# Linewidth and placement after a misaligned trim exposure

A narrow gate line is printed with two exposures. The phase-shifting mask makes a dark null where the line is to stand, and the trim mask removes unwanted dark features elsewhere while a chrome guard protects the line. If the trim mask lands a distance $D$ from its intended place, where does the line end up, and how wide is it?

At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

1. The coordinate $x$ runs across the line. Its origin is the minimum of the phase exposure.
2. On an interval $|x|\le X$ around the line, the phase exposure delivers the dose
$$P(x)=a x^2,\qquad a>0 .$$
3. On the same interval, the trim exposure delivers the dose
$$T(x)=c+b(x-D)^2,\qquad b>0,\quad c\ge 0 .$$
Here $c$ is the smallest trim dose under the guard, and $D$ is the position of that minimum. Positive $D$ means that the trim pattern is displaced toward $+x$.
4. The resist responds to the sum of the two doses. It is a positive resist with a sharp threshold $E$: it dissolves where the total dose exceeds $E$ and stays where the total dose is below $E$.
5. Both edges of the line lie inside $|x|<X$.

Doses are energies per area, so $E$ and $c$ have the unit of dose, while $a$ and $b$ have the unit of dose per length squared.

**Predict.** The sum of the two doses is a function of $x$. What shape does it have, and what is its curvature?

## 2. One parabola from two

By premise 4 the relevant quantity is
$$S(x)=P(x)+T(x)=a x^2+c+b(x-D)^2 .$$
Expanding the square and collecting powers of $x$ gives
$$S(x)=(a+b)x^2-2bD\,x+bD^2+c .$$
This is again a parabola. Its second derivative is $2(a+b)$, the sum of the separate second derivatives $2a$ and $2b$. Since $a+b>0$, it opens upward and has one minimum.

**Predict.** The phase exposure has its minimum at $0$ and the trim exposure at $D$. Does the minimum of the sum lie midway, or closer to one of them?

## 3. Where the minimum lies

At the minimum the slope of $S$ vanishes:
$$S'(x)=2(a+b)x-2bD=0 .$$
Solving for $x$ gives
$$x_0=\frac{bD}{a+b}.$$
This is the average of the positions $0$ and $D$ with weights $a$ and $b$. The more strongly curved exposure holds the minimum closer to itself, and the midpoint results if $a=b$.

The same point can be found by balancing slopes. The phase dose rises at $x_0$ with slope $2ax_0$, and the trim dose falls there with slope $-2b(D-x_0)$ when $D>0$. Their sum is zero if $a x_0=b(D-x_0)$, which again gives $x_0=bD/(a+b)$.

**Predict.** With $D=0$ the minimum dose is $c$. With $D\ne0$, is it larger, smaller or unchanged?

## 4. How deep the minimum is

Complete the square in the expanded form of $S$:
$$(a+b)x^2-2bDx=(a+b)(x-x_0)^2-(a+b)x_0^2=(a+b)(x-x_0)^2-\frac{b^2D^2}{a+b}.$$
The terms without $x$ are then
$$c+bD^2-\frac{b^2D^2}{a+b}=c+\frac{(a+b)bD^2-b^2D^2}{a+b}=c+\frac{ab}{a+b}D^2 .$$
Therefore
$$\boxed{S(x)=(a+b)(x-x_0)^2+c+\frac{ab}{a+b}D^2 .}$$

The minimum dose is larger than $c$ for every $D\ne0$. The two minima no longer coincide, so at $x_0$ each exposure contributes dose above its own minimum. Those contributions are
$$a x_0^2=\frac{ab^2D^2}{(a+b)^2},\qquad b(x_0-D)^2=\frac{a^2bD^2}{(a+b)^2},$$
and their sum is $abD^2(a+b)/(a+b)^2=abD^2/(a+b)$, in agreement with the completed square.

**Predict.** Draw a horizontal line at height $E$ across this parabola. What must hold for it to cut the parabola twice?

## 5. The edges, the centre and the width

An edge is a point at which $S(x)=E$. From the boxed form,
$$(x-x_0)^2=\frac{1}{a+b}\left(E-c-\frac{ab}{a+b}D^2\right).$$
Two distinct real edges exist if the right side is positive, that is, if
$$E>c+\frac{ab}{a+b}D^2 .$$
Under this condition the edges are
$$x_R=x_0+\frac W2,\qquad x_L=x_0-\frac W2,$$
with
$$\boxed{W=2\sqrt{\frac{E-c-\dfrac{ab}{a+b}D^2}{a+b}} .}$$
Between the edges $S<E$, so the resist stays. Just outside them $S>E$, so it dissolves. Thus $W=x_R-x_L$ is the linewidth, and the line centre is
$$\boxed{\frac{x_L+x_R}{2}=x_0=\frac{bD}{a+b} .}$$
With $D=0$ the centre is at the origin, so $x_0$ is also the displacement that the misalignment causes.

**Predict.** Reverse the sign of $D$. Which of the two results changes?

The displacement is odd in $D$ and reverses. The width contains $D^2$ and stays the same. To separate the loss of width, let
$$W_0=2\sqrt{\frac{E-c}{a+b}}$$
be the width with an aligned trim mask. Squaring $W$ and $W_0$ and subtracting gives
$$W_0^2-W^2=\frac{4ab}{(a+b)^2}D^2 .$$
Factoring the left side as $(W_0-W)(W_0+W)$ gives the loss
$$W_0-W=\frac{4ab\,D^2}{(a+b)^2\,(W_0+W)} .$$
A misaligned trim mask therefore narrows the line, whichever way it is displaced.

## 6. What each edge does

**Predict.** Let $D$ grow from zero toward $+x$. The line shifts toward $+x$ and also narrows. Do both edges move toward $+x$?

Differentiate the edge condition $a x_e^2+c+b(x_e-D)^2=E$ with respect to $D$, at fixed $a$, $b$, $c$ and $E$:
$$2a x_e\frac{dx_e}{dD}+2b(x_e-D)\left(\frac{dx_e}{dD}-1\right)=0 .$$
Solving for the derivative gives
$$\frac{dx_e}{dD}=\frac{b(x_e-D)}{a x_e+b(x_e-D)} .$$
The denominator equals $(a+b)(x_e-x_0)$, which is $+(a+b)W/2$ at the right edge and $-(a+b)W/2$ at the left edge. Hence
$$\frac{dx_R}{dD}=\frac{2b(x_R-D)}{(a+b)W},\qquad
\frac{dx_L}{dD}=\frac{2b(D-x_L)}{(a+b)W}.$$

For $D>0$ the left edge satisfies $x_L<x_0<D$, so it moves toward $+x$. The right edge also moves toward $+x$ while $D<x_R$. It is momentarily stationary when $D=x_R$, because the trim minimum then lies on that edge and a small displacement leaves the trim dose there unchanged to first order.

The mean of the two derivatives is $b(x_R-x_L)/[(a+b)W]=b/(a+b)$, which is the rate at which the centre moves.

## 7. Very small trim curvature

A wide chrome guard is represented here by a trim dose that is nearly flat across the line, so $b$ is much smaller than $a$. Define
$$r=\frac ba,\qquad w=\sqrt{\frac{E-c}{a}},$$
where $w$ is the half-width in the limit $b\to0$. Keep $a$, $c$, $E$ and $D$ fixed while $r$ tends to zero.

**Predict.** Which misalignment effects survive at first order in $r$: the displacement, the loss of width, or both?

The displacement is
$$x_0=\frac{rD}{1+r}=rD+O(r^2).$$
Putting $b=ra$ and $E-c=aw^2$ into the width gives
$$W=2\sqrt{\frac{w^2}{1+r}-\frac{rD^2}{(1+r)^2}}
=2\sqrt{w^2-r(w^2+D^2)+O(r^2)} .$$
Expanding the square root about $w^2$ gives
$$W=2w-\frac{r(w^2+D^2)}{w}+O(r^2).$$
For $D=0$ this becomes $W_0=2w-rw+O(r^2)$. Subtraction leaves
$$W_0-W=\frac{rD^2}{w}+O(r^2).$$

Both effects are therefore of first order in $r$. They differ in their dependence on $D$: the displacement is linear and the loss of width is quadratic. Their ratio at this order is
$$\frac{W_0-W}{x_0}\to\frac{D}{w}\qquad(D>0).$$
For a misalignment smaller than the half-width $w$, the leading displacement exceeds the leading loss of width.

## 8. Numerical illustration: an ArF gate line

Take a model gate line exposed with an ArF laser, with a wide chrome guard on the trim mask. The assumed parameters are:

- threshold dose $E=$ 200 J/m²
- phase curvature coefficient $a=$ 0.2 J/(m² nm²)
- trim curvature coefficient $b=$ 0.002 J/(m² nm²)
- minimum trim dose $c=$ 10 J/m²
- half-width of the interval on which the parabolas hold, $X=$ 50 nm

The trim misalignment is given as $D=$ 20 nm. The curvature ratio is $r=b/a=$ 0.0100.

**Predict.** Use $rD$ to estimate the displacement before reading the result.

The estimate is $rD=$ 0.200 nm. The full formula gives
$$x_0=\frac{bD}{a+b}=\text{0.198 nm}.$$

The minimum total dose is $c+abD^2/(a+b)=$ 10.8 J/m², which is below $E$, so the line has two edges. The widths are

- aligned: $W_0=$ 61.338 nm
- misaligned: $W=$ 61.210 nm

The loss of width is 0.128 nm, and the first-order expression $rD^2/w$ gives 0.130 nm. The loss is smaller than the displacement.

The displacement rises along a straight line while the loss of width starts flat and curves upward, overtaking it close to $D=w=$ 30.8 nm. Both are plotted from the full formulas against the misalignment $D$, with $a$, $b$, $c$ and $E$ held at the values listed above.

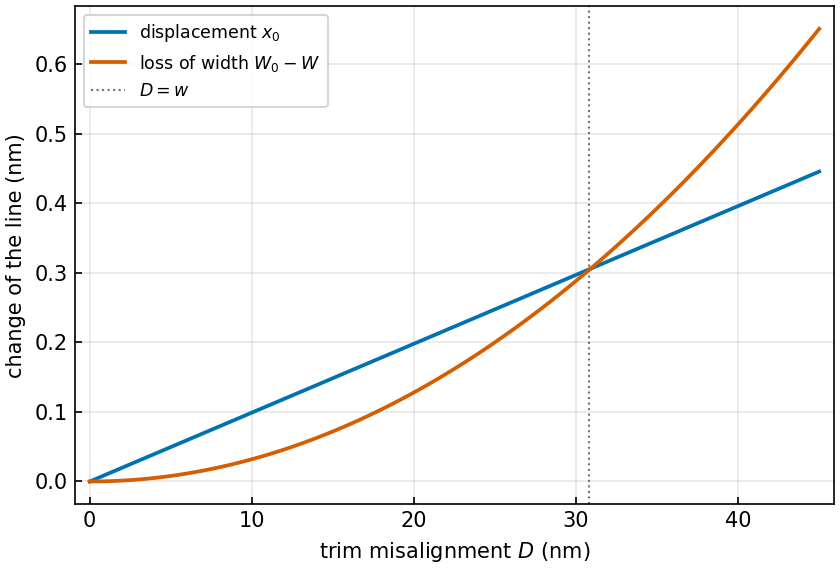

The edges lie at $x_L=$ -30.407 nm and $x_R=$ 30.803 nm, both inside $|x|<X$. Compared with the aligned line, the left edge has moved by 0.262 nm and the right edge by 0.134 nm, both toward $+x$. The mean of these two movements is the displacement of the centre, and their difference is the loss of width.